## Appendix. The hyperfine Landé factor in a weak magnetic field

An atom is in one fine-structure level with electronic angular momentum $J>0$, and its nucleus has spin $I>0$. Angular momenta are in units of $\hbar$. The magnetic moments are $\boldsymbol\mu_J=-g_J\mu_B\mathbf J$ and $\boldsymbol\mu_I=-g_I\mu_B\mathbf I$, with the Bohr magneton $\mu_B>0$ in both. Thus $g_I$ is negative for a nuclear moment parallel to the spin. In a static, uniform field $B>0$ along $z$, the Hamiltonian is taken to be

$$H=A\,\mathbf I\cdot\mathbf J+H_Z,\qquad H_Z=\mu_BB\,(g_JJ_z+g_II_z), \tag{1}$$

with a hyperfine constant $A\neq0$. It acts on the $(2J+1)(2I+1)$ states of the level; coupling to other electronic levels and the diamagnetic term are left out of the model. The total angular momentum is $\mathbf F=\mathbf I+\mathbf J$, and $m$ is the eigenvalue of $F_z$.

### Problem 1. Zero-field levels and the first-order shift

Find the levels at $B=0$. Show that, despite their degeneracy, the first-order Zeeman shift is an expectation value in the state $|F,m\rangle$.

**Solution.** By the addition theorem for angular momenta, each $F=|I-J|,\dots,I+J$ occurs once. From $\mathbf F^2=\mathbf I^2+\mathbf J^2+2\,\mathbf I\cdot\mathbf J$,

$$E_F=\frac A2\,[F(F+1)-I(I+1)-J(J+1)],\qquad E_F-E_{F-1}=AF. \tag{2}$$

Different multiplets therefore have different energies, and each is $(2F+1)$-fold degenerate.

Degenerate perturbation theory requires $H_Z$ to be diagonalised within each multiplet. Both $J_z$ and $I_z$ commute with $F_z$, so $H_Z$ conserves $m$. Each $m$ occurs once in a multiplet, so $H_Z$ is already diagonal there, and

$$E^{(1)}_{F,m}=\mu_BB\,\langle F,m|\,g_JJ_z+g_II_z\,|F,m\rangle. \tag{3}$$

### Problem 2. Projection on the total angular momentum

Let $\mathbf V$ be a vector operator with respect to $\mathbf F$, meaning $[F_a,V_b]=i\sum_c\epsilon_{abc}V_c$. Express $\langle F,m|V_z|F,m\rangle$ through the scalar $\mathbf V\cdot\mathbf F$.

**Solution.** Let $P$ project on the multiplet $F$, with $F>0$. By the Wigner–Eckart theorem, the matrix elements of a vector operator within one multiplet are proportional to those of $\mathbf F$:

$$P\,\mathbf V P=\lambda\,\mathbf F P,$$

where $\lambda$ is independent of $m$ and of the Cartesian component. Take the scalar product with $\mathbf F$ from the right. Since $\mathbf F$ commutes with $P$, this gives $P\,(\mathbf V\cdot\mathbf F)\,P=\lambda F(F+1)P$. The scalar $\mathbf V\cdot\mathbf F$ thus has one value $\langle\mathbf V\cdot\mathbf F\rangle_F$ throughout the multiplet, and

$$\langle F,m|V_z|F,m\rangle=\frac{\langle\mathbf V\cdot\mathbf F\rangle_F}{F(F+1)}\,m. \tag{4}$$

A state with $F=0$ is invariant under rotations. A rotation by $\pi$ about $y$ reverses $V_z$, so the expectation value of $V_z$ in that state vanishes.

### Problem 3. The factor $g_F$

Show that $E^{(1)}_{F,m}=g_F\mu_BBm$ and find $g_F$. Check it on the state with $m=F=I+J$.

**Solution.** Because $\mathbf I$ and $\mathbf J$ commute with each other, each is a vector operator with respect to $\mathbf F$. Squaring $\mathbf I=\mathbf F-\mathbf J$ and $\mathbf J=\mathbf F-\mathbf I$ gives

$$\langle\mathbf J\cdot\mathbf F\rangle_F=\tfrac12[F(F+1)+J(J+1)-I(I+1)],$$

$$\langle\mathbf I\cdot\mathbf F\rangle_F=\tfrac12[F(F+1)+I(I+1)-J(J+1)].$$

Inserting these in (4), and the results in (3), yields $E^{(1)}_{F,m}=g_F\mu_BBm$ with

$$\boxed{\,g_F=g_J\frac{F(F+1)+J(J+1)-I(I+1)}{2F(F+1)}+g_I\frac{F(F+1)+I(I+1)-J(J+1)}{2F(F+1)}\,} \tag{5}$$

for $F>0$. A level with $F=0$ has no first-order shift, and no $g_F$ is defined for it. The two weights in (5) add up to one, so

$$g_F=g_I+(g_J-g_I)\,a_F,\qquad a_F=\frac12+\frac{J(J+1)-I(I+1)}{2F(F+1)}. \tag{6}$$

For $F=I+J$ the numerator of the first weight in (5) equals $2J(F+1)$, whence $a_F=J/F$ and $g_FF=g_JJ+g_II$. This agrees with the direct action of $H_Z$ on the state $m=F$, which is the product state with $m_J=J$ and $m_I=I$.

The constant $A$ does not appear in (5). Since each $F$ occurs once, any rotationally invariant hyperfine interaction within the level has the same eigenstates $|F,m\rangle$. Equation (5) therefore continues to hold if an electric quadrupole term is added, provided the multiplets keep distinct energies.

### Problem 4. The case $J=1/2$

For $J=1/2$ and $I\ge1$, find the factors $g_\pm$ of the multiplets $F=I\pm\frac12$, and their sum.

**Solution.** For $F=I+\frac12$ one has $F(F+1)=(I+\frac12)(I+\frac32)$, and the numerator of the first weight in (5) is $I+\frac32$. For $F=I-\frac12$ one has $F(F+1)=(I-\frac12)(I+\frac12)$, and the numerator is $-(I-\frac12)$. Hence $a_F=\pm1/(2I+1)$, and (6) gives

$$g_\pm=g_I\pm\frac{g_J-g_I}{2I+1},\qquad g_++g_-=2g_I. \tag{7}$$

The electronic factor cancels from the sum. Written as

$$g_+=\frac{g_J}{2I+1}\left[1+2I\frac{g_I}{g_J}\right],\qquad g_-=-\frac{g_J}{2I+1}\left[1-(2I+2)\frac{g_I}{g_J}\right],$$

the factors reduce to $g_\pm\approx\pm g_J/(2I+1)$ when $(2I+2)|g_I|\ll|g_J|$.

### Problem 5. The weak-field condition

Bound the second-order shift and the mixing of multiplets, and so state what "weak" means.

**Solution.** Write

$$H_Z=g_I\mu_BB\,F_z+yJ_z,\qquad y=(g_J-g_I)\,\mu_BB.$$

The operator $F_z$ does not connect different multiplets, so the mixing comes from $yJ_z$, and

$$E^{(2)}_{F,m}=y^2\sum_{F'\neq F}\frac{|\langle F',m|J_z|F,m\rangle|^2}{E_F-E_{F'}}. \tag{8}$$

Let $\Delta_F$ be the distance from $E_F$ to the nearest other zero-field level. By completeness, the numerators add up to at most $\langle F,m|J_z^2|F,m\rangle\le J^2$. Therefore

$$|E^{(2)}_{F,m}|\le x_F^2\,\Delta_F,\qquad x_F=\frac{J\,|y|}{\Delta_F}. \tag{9}$$

The squared norm of the first-order correction to the state is the expression (8) with squared denominators, so that norm is at most $x_F$. The field is called weak for the multiplet $F$ when $x_F\ll1$. For $g_Fm\neq0$, the ratio of the second-order to the first-order shift is at most $x_FJ\,|g_J-g_I|/|g_Fm|$ in magnitude.

### Problem 6. Equal angular momenta, $I=J=3/2$

Find $g_F$ for $F=1,2,3$. Confirm it from the matrix of $H$ for $m=\pm1$, and obtain the second-order shifts of these states.

**Solution.** For $I=J$, equation (6) gives $a_F=\frac12$, so all three multiplets have the same factor

$$g_F=\bar g\equiv\tfrac12(g_J+g_I). \tag{10}$$

For the matrix, use the product states $|m_J,m_I\rangle$ with Condon–Shortley phases, in the order

- $|\frac32,-\frac12\rangle,\ |\frac12,\frac12\rangle,\ |{-\frac12},\frac32\rangle$ for $m=1$;
- $|\frac12,-\frac32\rangle,\ |{-\frac12},-\frac12\rangle,\ |{-\frac32},\frac12\rangle$ for $m=-1$.

The operators are $\mathbf I\cdot\mathbf J=I_zJ_z+\frac12(I_+J_-+I_-J_+)$ and $H_Z=\bar g\mu_BBF_z+\frac12y(J_z-I_z)$. The successive ladder matrix elements for angular momentum $\frac32$ are $\sqrt3,\,2,\,\sqrt3$. Both blocks then take the form

$$H_m=\bar g\mu_BBm\,\mathbb 1+AK+yD, \tag{11}$$

$$K=\begin{pmatrix}-\frac34&\sqrt3&0\\ \sqrt3&\frac14&\sqrt3\\ 0&\sqrt3&-\frac34\end{pmatrix},\qquad D=\begin{pmatrix}1&0&0\\0&0&0\\0&0&-1\end{pmatrix}.$$

The eigenvalues of $K$ are $-\frac{11}4,\,-\frac34,\,\frac94$, which (2) identifies as $F=1,2,3$. The corresponding eigenvectors are

$$v_1=\frac{(\sqrt3,-2,\sqrt3)^T}{\sqrt{10}},\qquad v_2=\frac{(1,0,-1)^T}{\sqrt2},\qquad v_3=\frac{(1,\sqrt3,1)^T}{\sqrt5}.$$

In each the first and last components have equal magnitude, so $v_F^TDv_F=0$. The first-order shift is thus $\bar g\mu_BBm$, which confirms (10).

The off-diagonal elements are $v_1^TDv_2=\sqrt{3/5}$, $v_2^TDv_3=\sqrt{2/5}$ and $v_1^TDv_3=0$. With the intervals $E_F-E_{F-1}=AF$ from (2), second-order perturbation theory gives

$$E_{F,\pm1}=E_F\pm\bar g\mu_BB+c_F\frac{y^2}{A}+O\!\left(\frac{y^4}{A^3}\right), \tag{12}$$

$$c_1=-\frac3{10},\qquad c_2=\frac3{10}-\frac2{15}=\frac16,\qquad c_3=\frac2{15}.$$

There is no cubic term, because reversing the order of the basis leaves $K$ unchanged and reverses $D$, which makes the spectrum of $AK+yD$ even in $y$. Moreover, the two blocks (11) differ by a multiple of the unit matrix. Within the model (1), the splitting $E_{F,1}-E_{F,-1}$ therefore equals $2\bar g\mu_BB$ at any field.

### Problem 7. Sodium-23, $3p\ ^2P_{3/2}$, $F=1$ to $3$

Take $I=3/2$ as given, and treat the level as a pure $LS$ state with $L=1$, $S=1/2$, $J=3/2$. Use the orbital factor $g_L=1$ and the free-electron spin factor $g_S$ = 2.00232. As assumed round parameters of the model, take $g_I$ = −0.001 and $A/h$ = 20 MHz, with no quadrupole term. Find $g_F$, the sublevel spacing at $B$ = 0.05 mT, and the departure from linearity for $m=\pm1$.

**Solution.** The electronic Zeeman operator is $\mu_BB(g_LL_z+g_SS_z)$, with $\mathbf J=\mathbf L+\mathbf S$. The projection argument leading to (5) applies with $(J,I,F)$ replaced by $(L,S,J)$. The weights in (5) become $\frac23$ and $\frac13$, so $g_J=(2g_L+g_S)/3$ = 1.33411.

The level contains $F=0,1,2,3$, and the state $F=0$ has no linear shift. For the other three multiplets, (10) gives

$$g_{F=1}=g_{F=2}=g_{F=3}=\frac{2g_L+g_S}{6}+\frac{g_I}{2}. \tag{13}$$

For $g_S=2$ and $g_I=0$ this is $\frac23$. With the free-electron $g_S$, the electronic part is $g_J/2$ = 0.66705. The assumed $g_I$ lowers it by 0.075 percent, to the model value $g_F$ = 0.66655. The first-order spacing of adjacent sublevels per unit field is then $g_F\mu_B/h$ = 9.329 MHz/mT, which amounts to 466.5 kHz at the given field.

By (2), the nearest-level distances are $\Delta_F=FA$ for $F=1,2,3$. Equation (9) becomes

$$x_F=\frac{B}{F\,B_*},\qquad B_*=\frac{A}{J\,(g_J-g_I)\,\mu_B},$$

and the model has $B_*$ = 0.714 mT. The table lists $x_F$ and the departure $(E_{F,\pm1}-E_F\mp g_F\mu_BB)/h$, first from the quadratic term of (12) and then from numerical diagonalisation of (11).

| $F$ | $g_F$ | $x_F$ | Quadratic term (kHz) | Diagonalisation (kHz) |
|---|---|---|---|---|
| 1 | 0.66655 | 0.0701 | −13.094 | −13.091 |
| 2 | 0.66655 | 0.0350 | 7.2747 | 7.2716 |
| 3 | 0.66655 | 0.0234 | 5.8197 | 5.8197 |

The largest of these departures in magnitude, that of $F=1$, is 2.8 percent of the linear shift. For $B\ll B_*$, the multiplets $F=1,2,3$ thus split into three, five and seven sublevels with the common first-order spacing $g_F\mu_BB$, where $g_F=\frac12(g_J+g_I)\approx\frac23$.

The departures from linearity follow the quadratic term of (12) closely well below $B_*$ = 0.714 mT; at higher fields that term overestimates their magnitude for $F=1$ and $F=2$, while for $F=3$ it stays close over the whole range shown. The figure plots $(E_{F,\pm1}-E_F\mp g_F\mu_BB)/h$ against $B$, from diagonalisation of (11) and from the quadratic term, for the assumed $A/h$ = 20 MHz and $g_I$ = −0.001.

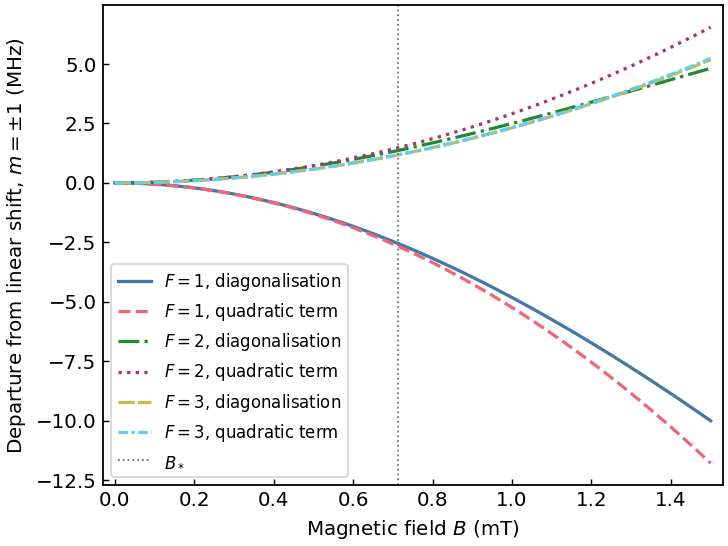

